Settling and diffusion through a stagnant film: the assumption of no electric force

Premises
• Stagnant film of thickness δ over a horizontal wafer; dilute point particles; steady state.
• z = distance from the wafer. n(0) = 0 (every arrival sticks), n(δ) = n₀.
• Uniform diffusivity D; v_D = D/δ.
• w = drift velocity, counted positive toward the wafer. J = flux toward the wafer; v_d = J/n₀.

Derivation
J = D dn/dz + w n, with J independent of z.
For w ≠ 0 and n(0) = 0: n = (J/w)[1 − exp(−wz/D)].
Setting n(δ) = n₀:

v_d = w/[1 − exp(−w/v_D)]

Where the assumption enters
Up to here w is free. Taking weight as the sole force fixes it:
• face-up, w = +v_s: v_d = v_s/[1 − exp(−v_s/v_D)]
• face-down, w = −v_s: v_d = v_s/[exp(v_s/v_D) − 1]

Dropping it
Let each particle carry charge q in a uniform field E, with qE positive toward the wafer. Image forces stay excluded. The Einstein relation gives the mobility D/(k_B T), so the drift gains u = qED/(k_B T). For a particle of mass m, with buoyancy left out, v_s = mgD/(k_B T). Define

P = v_s/v_D = mgδ/(k_B T)
ε = u/v_D = qEδ/(k_B T)

D cancels from both. With x = w/v_D,

d(ln v_d)/dx = 1/x − 1/(eˣ − 1).

Put x = +P or x = −P and multiply by ε. The relative corrections to first order in ε are:
• face-up: Δ_up = ε[1/P − 1/(e^P − 1)]
• face-down: Δ_down = ε[1/(1 − e^(−P)) − 1/P]

Check: Δ_up + Δ_down = ε.

For P ≫ 1 these become
Δ_up ≈ ε/P = qE/(mg)
Δ_down ≈ ε(1 − 1/P)

Face-up, the electric force competes with the weight. Face-down, the electric energy across the film competes with k_B T, because the particle must diffuse against its weight.

Size in the carrier
Model: silicon fragments as spheres of diameter 500 nm, assumed density 2300 kg/m³, in nitrogen at 300 K, with g = 9.81 m/s². Assumed film thickness 100 µm, assumed charge +e, assumed field 50 V/m pointing toward the wafer. The numbers below belong to this model.

• potential drop across the film: 5 mV
• P = 35.7
• ε = 0.193
• Δ_up = 0.542 %
• Δ_down = 18.8 %

To first order, the same field thus changes the face-down velocity by a relative amount 34.7 times the face-up one.

Beyond first order
Replacing −P by −P + ε in the full formula gives the face-down ratio

v_d(E)/v_d(0) = (1 − ε/P)(e^P − 1)/(e^(P−ε) − 1).

Its value is 1.207, a rise of 20.7 %. Reversing the field changes the sign of ε and gives 0.8286, a fall of 17.1 %.

The field E is varied in the plot of v_d(E)/v_d(0), with d = 500 nm, density 2300 kg/m³, T = 300 K, g = 9.81 m/s², δ = 100 µm and charge +e held fixed. The face-up ratio stays close to 1, while the face-down ratio changes strongly. For either sign of E, the full face-down curve lies above its first-order line.

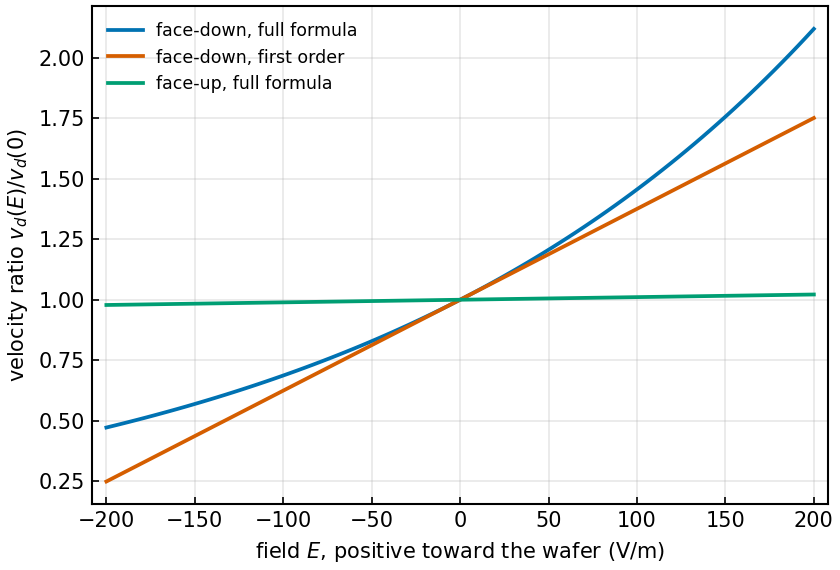

Consequence: in this model a field whose force is 0.542 % of the weight leaves the face-up result nearly intact, but shifts the face-down result by 18.8 % to first order.